\section*{Premises and conventions}

I consider one spatial orbital with two spin states, $\sigma=\uparrow,\downarrow$, and write $\bar\sigma$ for the spin opposite to $\sigma$. Its operators satisfy $\{c_\sigma,c^\dagger_{\sigma'}\}=\delta_{\sigma\sigma'}$ and $\{c_\sigma,c_{\sigma'}\}=0$, and $n_\sigma=c^\dagger_\sigma c_\sigma$. By the atomic limit I mean that no hopping or interaction connects this orbital to any other. No field acts on the spin, and two electrons in the orbital repel each other with a constant energy $U>0$.

The orbital is in grand canonical equilibrium at a temperature $T>0$ and a real chemical potential $\mu$. I measure $\mu$ from the one-electron level and include the term $-\mu n$ in the Hamiltonian,
\begin{equation}
H=U n_\uparrow n_\downarrow-\mu n,\qquad n=n_\uparrow+n_\downarrow .
\label{eq:H}
\end{equation}
With $\beta=1/(k_BT)$, averages are $\langle O\rangle=\mathrm{Tr}(e^{-\beta H}O)/Z$, where $Z=\mathrm{Tr}\,e^{-\beta H}$. I quote frequencies as energies and imaginary times as inverse energies, so $\hbar$ does not appear. These premises set the range of validity of what follows; I place no condition on the size of $\beta U$.

Operators evolve in imaginary time as $O(\tau)=e^{\tau H}Oe^{-\tau H}$. For $-\beta<\tau<\beta$ I define
\begin{equation}
G_\sigma(\tau)=-\langle T_\tau\, c_\sigma(\tau)c^\dagger_\sigma(0)\rangle
=\begin{cases}
-\langle c_\sigma(\tau)c^\dagger_\sigma\rangle, & \tau>0,\\
+\langle c^\dagger_\sigma c_\sigma(\tau)\rangle, & \tau<0.
\end{cases}
\label{eq:Gdef}
\end{equation}
For $-\beta<\tau<0$ the cyclic property of the trace gives
\begin{equation}
G_\sigma(\tau+\beta)=-\frac{1}{Z}\mathrm{Tr}\left[c_\sigma(\tau)\,e^{-\beta H}c^\dagger_\sigma\right]=-G_\sigma(\tau).
\label{eq:anti}
\end{equation}
The Fourier series of an antiperiodic function runs over the frequencies $\omega_m=(2m+1)\pi/\beta$ with integer $m$, for which $e^{i\omega_m\beta}=-1$. My transform pair is
\begin{equation}
G_\sigma(i\omega_m)=\int_0^\beta d\tau\,e^{i\omega_m\tau}G_\sigma(\tau),\qquad
G_\sigma(\tau)=\frac{1}{\beta}\sum_m e^{-i\omega_m\tau}G_\sigma(i\omega_m).
\label{eq:FT}
\end{equation}
I define the self-energy by the Dyson equation, with the reference propagator $1/(i\omega_m+\mu)$ taken at the same $\mu$ as the interacting problem:
\begin{equation}
\Sigma_\sigma(i\omega_m)=i\omega_m+\mu-\frac{1}{G_\sigma(i\omega_m)} .
\label{eq:Dyson}
\end{equation}
In this convention the Hartree term is part of $\Sigma_\sigma$.

\section*{States and occupations}

Both $n_\uparrow$ and $n_\downarrow$ commute with $H$, so the four occupation states are eigenstates. I fix the phase of the doubly occupied state by $|2\rangle=c^\dagger_\uparrow c^\dagger_\downarrow|0\rangle$. The eigenvalues of Eq.~\eqref{eq:H} are
\begin{equation}
E_0=0,\qquad E_\uparrow=E_\downarrow=-\mu,\qquad E_2=U-2\mu .
\label{eq:levels}
\end{equation}
With the abbreviations $x=e^{\beta\mu}$ and $y=e^{-\beta U}$, their Boltzmann factors are $1$, $x$, $x$ and $x^2y$, and their sum is
\begin{equation}
Z=1+2x+x^2y .
\label{eq:Z}
\end{equation}
An electron of spin $\sigma$ is present in $|\sigma\rangle$ and in $|2\rangle$, and both spins are present in $|2\rangle$. The occupation per spin $n_s=\langle n_\sigma\rangle$ and the double occupancy $d=\langle n_\uparrow n_\downarrow\rangle$ are therefore
\begin{equation}
n_s=\frac{x+x^2y}{1+2x+x^2y},\qquad 1-n_s=\frac{1+x}{Z},\qquad d=\frac{x^2y}{Z}.
\label{eq:ns}
\end{equation}
All four Boltzmann factors are positive, which gives $0<n_s<1$. Since $H$ is unchanged when the two spins are interchanged, $n_s$, $G_\sigma$ and $\Sigma_\sigma$ are the same for both, and I drop the spin index on $G$ and $\Sigma$.

\section*{The Green's function}

For $0<\tau<\beta$ I evaluate the trace in Eq.~\eqref{eq:Gdef} with the eigenstates $|a\rangle$ and insert a complete set $|b\rangle$ between the two operators. Each exponential of $H$ then becomes a number:
\begin{equation}
G(\tau)=-\frac{1}{Z}\sum_{a,b}e^{-\beta E_a}\,e^{-\tau(E_b-E_a)}\,
\left|\langle b|c^\dagger_\sigma|a\rangle\right|^2 .
\label{eq:Lehmann}
\end{equation}
The operator $c^\dagger_\sigma$ annihilates the two states that already contain spin $\sigma$, so two terms survive. The first has $a=0$ and $b=\sigma$, with Boltzmann factor $1$ and energy difference $-\mu$. The second has $a=\bar\sigma$ and $b=2$, with Boltzmann factor $x$ and energy difference $U-\mu$. The matrix elements are $\pm1$; the minus sign in $c^\dagger_\downarrow|\!\uparrow\rangle=-|2\rangle$ disappears in the squared modulus. Hence
\begin{equation}
G(\tau)=-\frac{1}{Z}\left[e^{\mu\tau}+x\,e^{(\mu-U)\tau}\right],\qquad 0<\tau<\beta .
\label{eq:Gtau}
\end{equation}
At the ends of the interval this gives $G(0^+)=-(1-n_s)$ and $G(\beta^-)=-n_s$. By Eq.~\eqref{eq:anti}, $G(0^-)=n_s$, so the jump at $\tau=0$ is $-1$, as the anticommutator requires.

To transform Eq.~\eqref{eq:Gtau} I need one integral. For real $\xi$ the denominator below cannot vanish, because $\omega_m\neq0$, and $e^{i\omega_m\beta}=-1$ fixes the upper limit:
\begin{equation}
\int_0^\beta d\tau\,e^{(i\omega_m-\xi)\tau}
=\frac{e^{(i\omega_m-\xi)\beta}-1}{i\omega_m-\xi}
=-\frac{1+e^{-\beta\xi}}{i\omega_m-\xi}.
\label{eq:int}
\end{equation}
The first term of Eq.~\eqref{eq:Gtau} has $\xi=-\mu$ and $e^{-\beta\xi}=x$. The second has $\xi=U-\mu$ and $e^{-\beta\xi}=xy$. The minus sign of Eq.~\eqref{eq:int} cancels the overall minus sign, and I obtain
\begin{equation}
G(i\omega_m)=\frac{1}{Z}\left[\frac{1+x}{i\omega_m+\mu}+\frac{x(1+xy)}{i\omega_m+\mu-U}\right].
\end{equation}
By Eq.~\eqref{eq:ns} the two numerators, divided by $Z$, are $1-n_s$ and $n_s$. The Green's function of the Hubbard atom is thus
\begin{equation}
\boxed{\;G(i\omega_m)=\frac{1-n_s}{i\omega_m+\mu}+\frac{n_s}{i\omega_m+\mu-U}\;}
\label{eq:G}
\end{equation}
For $U\to0$ the two terms merge into $1/(i\omega_m+\mu)$, the reference propagator of Eq.~\eqref{eq:Dyson}.

The commutator with $H$ shows what the weights mean. From $[n_\sigma,c_\sigma]=-c_\sigma$ and $[n_{\bar\sigma},c_\sigma]=0$ I find
\begin{equation}
[H,c_\sigma]=-(Un_{\bar\sigma}-\mu)\,c_\sigma,\qquad
c_\sigma(\tau)=e^{-\tau(Un_{\bar\sigma}-\mu)}\,c_\sigma ,
\label{eq:comm}
\end{equation}
where the second relation follows because $n_{\bar\sigma}$ is conserved. An electron of spin $\sigma$ therefore has the level $-\mu$ when the opposite spin is absent and $U-\mu$ when it is present. These two cases have the probabilities $1-n_s$ and $n_s$, which are the weights in Eq.~\eqref{eq:G}.

I define the spectral function by $G(i\omega_m)=\int d\varepsilon\,A(\varepsilon)/(i\omega_m-\varepsilon)$, with $\varepsilon$ measured from the chemical potential. Equation~\eqref{eq:G} has this form with
\begin{equation}
A(\varepsilon)=(1-n_s)\,\delta(\varepsilon+\mu)+n_s\,\delta(\varepsilon+\mu-U).
\label{eq:A}
\end{equation}
The weights are positive and add up to one. The two lines are separated by $U$ at every $\mu$ and $T$, and temperature acts on the spectrum by moving weight between them.

\section*{The self-energy}

I write $\zeta=i\omega_m+\mu$ and put Eq.~\eqref{eq:G} over a common denominator:
\begin{equation}
G=\frac{(1-n_s)(\zeta-U)+n_s\zeta}{\zeta(\zeta-U)}
=\frac{\zeta-U(1-n_s)}{\zeta(\zeta-U)} .
\label{eq:Gfrac}
\end{equation}
The numerator has the imaginary part $\omega_m\neq0$, so $G$ can be inverted at every Matsubara frequency. Equation~\eqref{eq:Dyson} then gives
\begin{equation}
\Sigma=\zeta-\frac{\zeta(\zeta-U)}{\zeta-U(1-n_s)}
=\frac{Un_s\,\zeta}{\zeta-U(1-n_s)} .
\label{eq:Sfrac}
\end{equation}
In the last numerator I substitute $\zeta=[\zeta-U(1-n_s)]+U(1-n_s)$, which separates a constant from a simple pole:
\begin{equation}
\boxed{\;\Sigma(i\omega_m)=Un_s+\frac{U^2n_s(1-n_s)}{i\omega_m+\mu-U(1-n_s)}\;}
\label{eq:Sigma}
\end{equation}
The constant is the Hartree term, the average of the potential $Un_{\bar\sigma}$ in Eq.~\eqref{eq:comm}. Because $n_{\bar\sigma}^2=n_{\bar\sigma}$, the variance of that potential is $U^2n_s(1-n_s)$, and this is the residue of the pole.

I extend $G$ and $\Sigma$ to complex frequency $z$ by replacing $i\omega_m$ with $z$ in these rational functions. The pole of $\Sigma(z)$ lies at the real energy
\begin{equation}
\varepsilon_0=U(1-n_s)-\mu ,
\label{eq:pole}
\end{equation}
which by Eq.~\eqref{eq:Gfrac} is the zero of $G(z)$. Since $0<n_s<1$, it lies strictly between the two lines of Eq.~\eqref{eq:A}. On the Matsubara axis
\begin{equation}
\mathrm{Im}\,\Sigma(i\omega_m)=-\frac{U^2n_s(1-n_s)\,\omega_m}{\omega_m^2+\varepsilon_0^2},
\label{eq:ImS}
\end{equation}
which is negative for every positive $\omega_m$.

\section*{Half filling}

The deviation of the mean electron number $2n_s$ from one follows from Eqs.~\eqref{eq:Z} and \eqref{eq:ns}:
\begin{equation}
1-2n_s=\frac{1-x^2y}{Z},\qquad x^2y=e^{\beta(2\mu-U)} .
\label{eq:dev}
\end{equation}
It vanishes when $\mu=U/2$ and for no other $\mu$, whatever the value of $\beta$. At this point the empty and the doubly occupied state have equal Boltzmann factors, $n_s=1/2$ and $\varepsilon_0=0$. Equations~\eqref{eq:G} and \eqref{eq:Sigma} become
\begin{equation}
G(i\omega_m)=\frac12\left[\frac{1}{i\omega_m+U/2}+\frac{1}{i\omega_m-U/2}\right]
=\frac{-i\omega_m}{\omega_m^2+U^2/4}
\label{eq:Ghalf}
\end{equation}
and
\begin{equation}
\boxed{\;\Sigma(i\omega_m)=\frac{U}{2}+\frac{U^2}{4\,i\omega_m}\;}\qquad(\mu=U/2).
\label{eq:Shalf}
\end{equation}
The coefficients in Eq.~\eqref{eq:Sigma} depend on temperature through $n_s$, and $n_s$ is now fixed by symmetry. Equation~\eqref{eq:Shalf} therefore holds at every $T>0$ with the same function $\Sigma(z)$; temperature selects the points $i\omega_m$ at which that function is sampled. At the lowest positive frequency, $\omega_0=\pi/\beta$, I get $\mathrm{Im}\,\Sigma=-\beta U^2/(4\pi)$, which grows in magnitude as $1/T$ on cooling.

With $x=e^{\beta U/2}$ and $Z=2(1+x)$, Eqs.~\eqref{eq:Gtau} and \eqref{eq:ns} also give
\begin{equation}
G(\tau)=-\frac{\cosh[U(\tau-\beta/2)/2]}{2\cosh(\beta U/4)},\qquad
d=\frac{1}{2\,(1+e^{\beta U/2})} .
\label{eq:halftau}
\end{equation}
The double occupancy thus falls from $1/4$ for $\beta U\to0$ to zero for $\beta U\to\infty$, while $\Sigma(z)$ stays unchanged.

\section*{Recovering the occupations from frequency sums}

I now check that $G$ and $\Sigma$ return the averages of Eq.~\eqref{eq:ns}. Let $f(\xi)=1/(e^{\beta\xi}+1)$. By Eq.~\eqref{eq:int}, $1/(i\omega_m-\xi)$ is the transform of $-[1-f(\xi)]e^{-\xi\tau}$ on $0<\tau<\beta$. The antiperiodic extension of this function takes the value $f(\xi)$ at $\tau=0^-$, so Eq.~\eqref{eq:FT} yields
\begin{equation}
\frac1\beta\sum_m\frac{e^{i\omega_m0^+}}{i\omega_m-\xi}=f(\xi).
\label{eq:sum}
\end{equation}
The two Fermi factors I need are $f(-\mu)=x/(1+x)$ and $f(U-\mu)=xy/(1+xy)$. Summing Eq.~\eqref{eq:G} term by term gives
\begin{equation}
G(0^-)=(1-n_s)f(-\mu)+n_sf(U-\mu)=\frac{x}{Z}+\frac{x^2y}{Z}=n_s .
\end{equation}

For the self-energy I introduce $F(\tau)=-\langle T_\tau\,(n_{\bar\sigma}c_\sigma)(\tau)\,c^\dagger_\sigma(0)\rangle$, whose value at $\tau=0^-$ is $\langle c^\dagger_\sigma n_{\bar\sigma}c_\sigma\rangle=d$. Differentiating Eq.~\eqref{eq:Gdef} with the help of Eq.~\eqref{eq:comm}, and including the jump at $\tau=0$, I find
\begin{equation}
\partial_\tau G(\tau)=-\delta(\tau)+\mu\,G(\tau)-UF(\tau).
\end{equation}
In frequency this reads $(i\omega_m+\mu)G=1+UF$. The Dyson equation reads $(i\omega_m+\mu)G=1+\Sigma G$, so $UF=\Sigma G$. Multiplying Eqs.~\eqref{eq:Gfrac} and \eqref{eq:Sfrac} cancels the pole of $\Sigma$ against the zero of $G$ and leaves $\Sigma G=Un_s/(i\omega_m+\mu-U)$. Equation~\eqref{eq:sum} then gives
\begin{equation}
\frac1\beta\sum_m e^{i\omega_m0^+}\,\Sigma(i\omega_m)G(i\omega_m)
=Un_sf(U-\mu)=U\,\frac{x^2y}{Z}=Ud .
\label{eq:energy}
\end{equation}
This is the interaction energy obtained by counting states. At half filling its temperature dependence enters through the Fermi factor produced by the frequency sum.

\section*{The second-order diagram at half filling}

At $\mu=U/2$ I can rewrite Eq.~\eqref{eq:H} as
\begin{equation}
H=U\,\delta n_\uparrow\,\delta n_\downarrow-\frac U4,\qquad \delta n_\sigma=n_\sigma-\frac12 .
\end{equation}
The constant drops out of all averages. I expand in $U\delta n_\uparrow\delta n_\downarrow$ about the Hamiltonian zero, which is a free-fermion problem to which Wick's theorem applies. Its propagator is $g(i\omega_m)=1/(i\omega_m)$, with $g(\tau)=-1/2$ and $g(-\tau)=1/2$ for $0<\tau<\beta$. The self-energy of this expansion is $1/g-1/G=\Sigma-U/2$.

The first-order term vanishes because $\langle\delta n_{\bar\sigma}\rangle_0=0$, where the subscript marks the reference average. For the same reason every diagram with an equal-time loop drops out. At second order this leaves one irreducible diagram, in which the line of spin $\sigma$ meets the potential $U\delta n_{\bar\sigma}$ twice. Wick's theorem gives $\langle T_\tau\,\delta n_{\bar\sigma}(\tau)\,\delta n_{\bar\sigma}(0)\rangle_0=-g(\tau)g(-\tau)=1/4$, and hence
\begin{equation}
\Sigma^{(2)}(\tau)=-U^2g(\tau)^2g(-\tau)=-\frac{U^2}{8},\qquad
\Sigma^{(2)}(i\omega_m)=\frac{U^2}{4\,i\omega_m},
\end{equation}
where I used Eq.~\eqref{eq:int} with $\xi=0$. This is the whole of $\Sigma-U/2$ in Eq.~\eqref{eq:Shalf}. The coefficients of a power series in $U$ are unique, so at half filling the self-energy diagrams built from $g$ add up to zero in each order above the second.

\section*{Numerical illustration}

I represent the V $3d_{xy}$ orbital of VO$_2$ in the atomic limit by Eq.~\eqref{eq:H}, leaving out all other orbitals and all hopping. The temperature is $T=340$~K. I assume the round model value $U=4$~eV, and I assume one electron in the orbital on average, which by Eq.~\eqref{eq:dev} fixes $\mu=U/2$. The numbers below belong to this model and are not properties of the material.

The thermal energy is $k_BT=29.3$~meV, so $\beta U=136.5$ and $\omega_0=92.0$~meV. The spectrum consists of two lines of weight $1/2$ at $\varepsilon=\pm2$~eV. Equation~\eqref{eq:halftau} gives $d=1.1 \times 10^{-30}$ and $G(\tau=\beta/2)=-1.5 \times 10^{-15}$. By Eqs.~\eqref{eq:Ghalf} and \eqref{eq:Shalf}, $\mathrm{Re}\,G=0$ and $\mathrm{Re}\,\Sigma=2$~eV at every Matsubara frequency, and the imaginary parts are as follows.

\begin{center}
\begin{tabular}{rccc}
\hline
$m$ & $\omega_m$ (eV) & $\mathrm{Im}\,G$ (eV$^{-1}$) & $\mathrm{Im}\,\Sigma$ (eV)\\
\hline
0 & $0.0920$ & $-0.0230$ & $-43.5$\\
1 & $0.276$ & $-0.0677$ & $-14.5$\\
2 & $0.460$ & $-0.109$ & $-8.69$\\
10 & $1.93$ & $-0.250$ & $-2.07$\\
50 & $9.30$ & $-0.103$ & $-0.430$\\
\hline
\end{tabular}
\end{center}

The function $\omega/(\omega^2+U^2/4)$ rises up to $\omega=U/2$ and falls beyond it, and among the positive Matsubara frequencies $|G|$ is largest at $m=10$. Keeping the Hartree term alone would give $G=1/(i\omega_m)$. The pole term of the self-energy reduces $|G(i\omega_0)|$ below that value by the factor $1+U^2/(4\omega_0^2)=473$.

To see how the result depends on the condition $\mu=U/2$, I lower the chemical potential to $\mu=U/4$ at the same $U$ and $T$. By Eq.~\eqref{eq:dev} the mean electron number then falls short of one by $7.5 \times 10^{-16}$. The pole of the self-energy, Eq.~\eqref{eq:pole}, moves from zero to $\varepsilon_0=1$~eV, and Eq.~\eqref{eq:ImS} gives $\mathrm{Im}\,\Sigma(i\omega_0)=-0.365$~eV in place of $-43.5$~eV. In this model at $340$~K, that small change of occupation goes with a reduction of $|\mathrm{Im}\,\Sigma(i\omega_0)|$ by a factor of $119$.

The two chemical potentials give different $|\mathrm{Im}\,\Sigma|$ only at low frequency, as the figure shows by plotting Eq.~\eqref{eq:ImS} in magnitude against a continuous frequency $\omega$ at $U=4$~eV and $T=340$~K, with the tabulated values as points. For $\mu=U/2$ the curve is $U^2/(4\omega)$ throughout, while for $\mu=U/4$ it follows this law for $\omega\gg\varepsilon_0$, has a maximum at $\omega=\varepsilon_0$ and falls linearly with $\omega$ toward zero frequency. The lowest Matsubara frequency $\omega_0$ lies well below that maximum, where the curves are far apart.

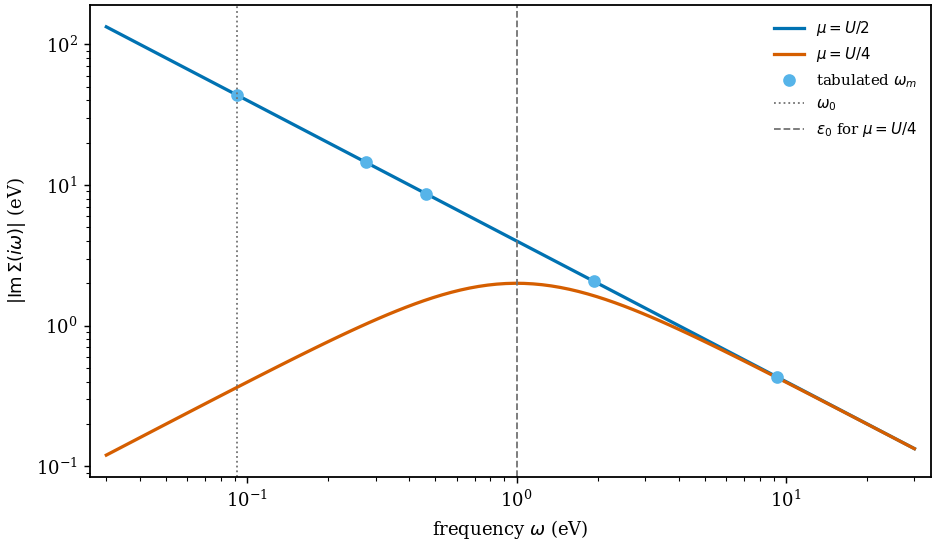

